# Appendix A. The stress-free assumption in the strain-driven first-order transition

## A.1 Where the assumption enters

Let $Q$ be the relative displacement of the two sublattices of a rock-salt crystal along a [111] axis, in units of the cubic lattice constant $\ell$. Let $e$ be a strain measured from the cubic state, positive in extension. The free energy per unit volume is taken as

$$F=\frac{a}{2}Q^2+\frac{b}{4}Q^4+\frac{c}{6}Q^6+g\,e\,Q^2+\frac{C}{2}e^2, \tag{A1}$$

with $a=\alpha(T-T_0)$, positive $\alpha$, $c$ and $C$, and all coefficients other than $a$ independent of temperature.

The assumption examined here is that the stress $\partial F/\partial e=gQ^2+Ce$ vanishes. It gives $e=-gQ^2/C$, and substitution leaves

$$F=\frac{a}{2}Q^2+\frac{b^*}{4}Q^4+\frac{c}{6}Q^6,\qquad b^*=b_0\equiv b-S,\qquad S=\frac{2g^2}{C}. \tag{A2}$$

For $b^*\ge0$ the minimum moves continuously away from $Q=0$ as $a$ falls through zero. For $b^*<0$ the polynomial can be written as

$$F=\frac{a-a_t}{2}Q^2+\frac{c}{6}Q^2\left(Q^2-Q_t^2\right)^2,\qquad Q_t^2=-\frac{3b^*}{4c},\qquad a_t=\frac{3b^{*2}}{16c}. \tag{A3}$$

The global minimum then jumps from $Q=0$ to $|Q|=Q_t$ at the temperature $T_t=T_0+a_t/\alpha$. The stress-free transition is therefore first order when $b<2g^2/C$.

A constant applied stress $\sigma$ adds $-\sigma e$ to (A1). The relaxed strain becomes $(\sigma-gQ^2)/C$, which turns $a$ into $a+2g\sigma/C$ and leaves $b_0$ unchanged. A correction to the quartic coefficient thus requires a stress that varies with $Q$. An elastic body bonded to the crystal supplies one if the distortion strains the bonded face.

## A.2 Strain energy of a (111) layer

Take a (111) layer of thickness $h$, much wider than it is thick, in a single domain with uniform $Q$ along its normal. The macroscopic electric field is held at zero, elasticity is linear, and the model contains no interface or edge energies.

The strain energy of a stable crystal is strictly convex, and here it is invariant under threefold rotation about the normal. Its unique minimum shares that symmetry: a strain $w$ along the normal and an isotropic strain $u$ in the plane. Define the dilatation $v=w+2u$ and the rhombohedral shear $s=w-u$. On the cube axes each diagonal component of the strain tensor is then $v/3$ and each off-diagonal component is $s/3$. The cubic elastic energy is

$$\frac{C_{11}}{2}\sum\varepsilon_{xx}^2+C_{12}\sum\varepsilon_{xx}\varepsilon_{yy}+2C_{44}\sum\varepsilon_{xy}^2,$$

with sums over cyclic permutations of the axes. Inserting the components and adding one coupling constant for each strain gives

$$W=\frac{B}{2}v^2+\frac{G}{2}s^2+(g_vv+g_ss)\,Q^2,\qquad B=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{4C_{44}}{3}. \tag{A4}$$

Without stress, $v=-g_vQ^2/B$ and $s=-g_sQ^2/G$. On the line $v=g_ve/B$, $s=g_se/G$, which passes through this minimum, $W$ reduces to the strain terms of (A1) with $g=C=g_v^2/B+g_s^2/G$. Hence

$$S=2\left(\frac{g_v^2}{B}+\frac{g_s^2}{G}\right). \tag{A5}$$

Now hold $u$ fixed and keep the normal stress zero. The condition $\partial W/\partial w=0$ gives

$$w=-\frac{(2B-G)\,u+(g_v+g_s)\,Q^2}{B+G},$$

and completing the square in $u$ yields

$$W=-\frac{S}{4}Q^4+M\left(u+\lambda Q^2\right)^2,\qquad M=\frac{9BG}{2(B+G)},\qquad \lambda=\frac13\left(\frac{g_v}{B}-\frac{g_s}{G}\right). \tag{A6}$$

Here $M$ is the biaxial modulus, the ratio of in-plane stress to in-plane elastic strain, and $-\lambda Q^2$ is the spontaneous in-plane strain. The stress-free assumption amounts to setting the square in (A6) to zero.

## A.3 The correction from an elastic cladding

Bond the layer, without slip, between two identical isotropic sheets of total thickness $H$ and biaxial modulus $M_c$. The stack carries no external load and, being symmetric, does not bend. Let the sheets be unstressed at $u=u_m$, the misfit strain. Their energy per unit volume of the crystal layer is

$$\kappa M(u-u_m)^2,\qquad \kappa=\frac{M_cH}{Mh}.$$

The stiffness ratio $\kappa$ measures the departure from the stress-free condition. The sum of this energy and (A6) is least at $u=(\kappa u_m-\lambda Q^2)/(1+\kappa)$, where it equals

$$-\frac{S}{4}Q^4+\eta M\left(\lambda Q^2+u_m\right)^2,\qquad \eta=\frac{\kappa}{1+\kappa}. \tag{A7}$$

The cross term shifts $a$ by $4\eta M\lambda u_m$, so misfit displaces the transition temperature without affecting the order of the transition. We set $u_m=0$ from here on. The $Q^4$ term gives

$$b^*=b_0+\eta\Delta=b-\frac{2g^2}{C}+\kappa\Delta+O(\kappa^2),\qquad \Delta=4M\lambda^2. \tag{A8}$$

The first correction is $\kappa\Delta$. It cannot be negative, so the cladding works against a first-order transition. It overestimates the full correction $\eta\Delta$ by the factor $1+\kappa$.

A rigid cladding has $\eta=1$ and removes the fraction $f=\Delta/S$ of the strain-induced reduction of $b$. From (A5) and (A6),

$$f=\frac{(Gg_v-Bg_s)^2}{(B+G)(Gg_v^2+Bg_s^2)},\qquad S-\Delta=\frac{2(g_v+g_s)^2}{B+G}. \tag{A9}$$

Both expressions are non-negative, so $0\le f\le1$. The criterion for a first-order transition becomes

$$b<\frac{2g^2}{C}\,(1-f\eta). \tag{A10}$$

Suppose that $b_0<0$ and $\Delta>0$, and define $\eta_c=|b_0|/\Delta$. Then $b^*=b_0(1-\eta/\eta_c)$, and for $\eta<\eta_c$ equation (A3) gives

$$\frac{Q_t^2(\kappa)}{Q_t^2(0)}=1-\frac{\eta}{\eta_c},\qquad \frac{T_t(\kappa)-T_0}{T_t(0)-T_0}=\left(1-\frac{\eta}{\eta_c}\right)^2. \tag{A11}$$

To linear order in $\kappa$ the relative changes are $-\kappa/\eta_c$ and $-2\kappa/\eta_c$. They grow as the free crystal approaches its tricritical point $b_0=0$. If $\eta_c<1$, the transition becomes continuous once the cladding reaches the thickness

$$H_c=\frac{Mh}{M_c}\,\frac{\eta_c}{1-\eta_c}. \tag{A12}$$

## A.4 Size of the correction in a model with the elastic constants of SnTe

The compiled elastic constants of rock-salt SnTe are $C_{11}$ = 109.3 GPa, $C_{12}$ = 2.1 GPa and $C_{44}$ = 9.69 GPa (Oses 2018). No temperature is stated for them, and we adopt them as the constants of the cubic phase at the transition. They give $B$ = 37.8 GPa, $G$ = 12.9 GPa and $M$ = 43.3 GPa.

Two limits of (A9) need no value of a coupling constant. Pure volume coupling ($g_s=0$) gives $f=G/(B+G)$ = 0.255, and pure shear coupling ($g_v=0$) gives $f=B/(B+G)$ = 0.745. Because $G<B$, clamping removes the larger fraction when the coupling is to shear.

For the remaining coefficients we take a model with the assumed values $g_v$ = −100 GPa, $g_s$ = −200 GPa, $b$ = 5000 GPa, $c$ = 2.0 × 10⁷ GPa, $\alpha$ = 0.05 GPa/K and $T_0$ = 100 K. The cladding has an assumed modulus $M_c$ = 90 GPa, and the layer thickness is $h$ = 100 nm. Displacements are converted with the compiled room-temperature lattice constant $\ell$ = 6.316 Å (Maiti 2022). The results below, including the order of the transition, belong to this model and are not properties established for SnTe.

The model has $S$ = 6720 GPa and $b_0$ = −1720 GPa, so its stress-free transition is first order, at $T_t$ = 100.56 K. The constraint is described by $\Delta$ = 3170 GPa, $f$ = 0.472 and $\eta_c$ = 0.542. Equations (A8) and (A3) give the following values.

| $H$ (nm) | $\kappa$ | First correction $\kappa\Delta$ (GPa) | Full correction $\eta\Delta$ (GPa) | $b^*$ (GPa) | Jump $\ell Q_t$ (pm) |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 0 | −1720 | 5.07 |
| 5 | 0.104 | 330 | 299 | −1420 | 4.61 |
| 20 | 0.415 | 1320 | 931 | −789 | 3.44 |
| 50 | 1.04 | 3300 | 1620 | −104 | 1.25 |
| 100 | 2.08 | 6590 | 2140 | 422 | none |

For $H$ = 5 nm the first correction is 4.9% of $2g^2/C$. Its relative effect on $Q_t^2$ is larger, since $|b_0|$ is smaller than $S$. It lowers $Q_t^2$ by 19%, against 17% from the full expression (A11), which also reduces $T_t-T_0$ from 0.56 K to 0.38 K. By (A12) the jump vanishes at $H_c$ = 57.0 nm, less than the thickness of the layer itself. With a thicker cladding the uniform, single-domain model layer transforms continuously, although it satisfies $b<2g^2/C$.

The cladding thickness $H$ is varied in the figure, which shows the jump $\ell Q_t$ of the model layer at fixed $h$ = 100 nm and $M_c$ = 90 GPa. With the full correction $\eta\Delta$ the jump falls from its stress-free value of 5.07 pm to zero at $H_c$, beyond which the transition is continuous. The first correction $\kappa\Delta$ follows this curve for a thin cladding but removes the jump already at 26.1 nm, less than half of $H_c$.

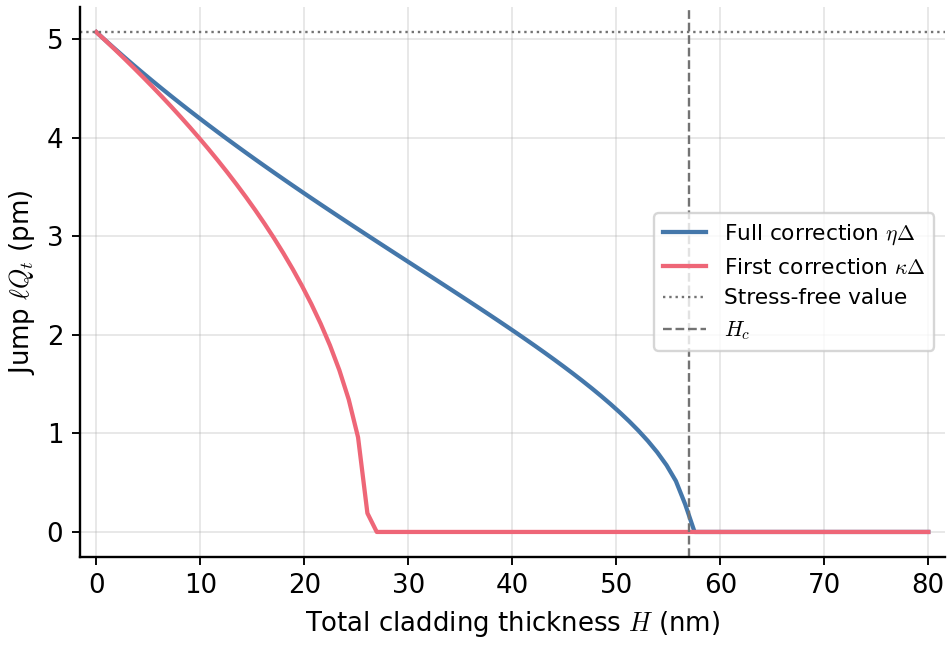

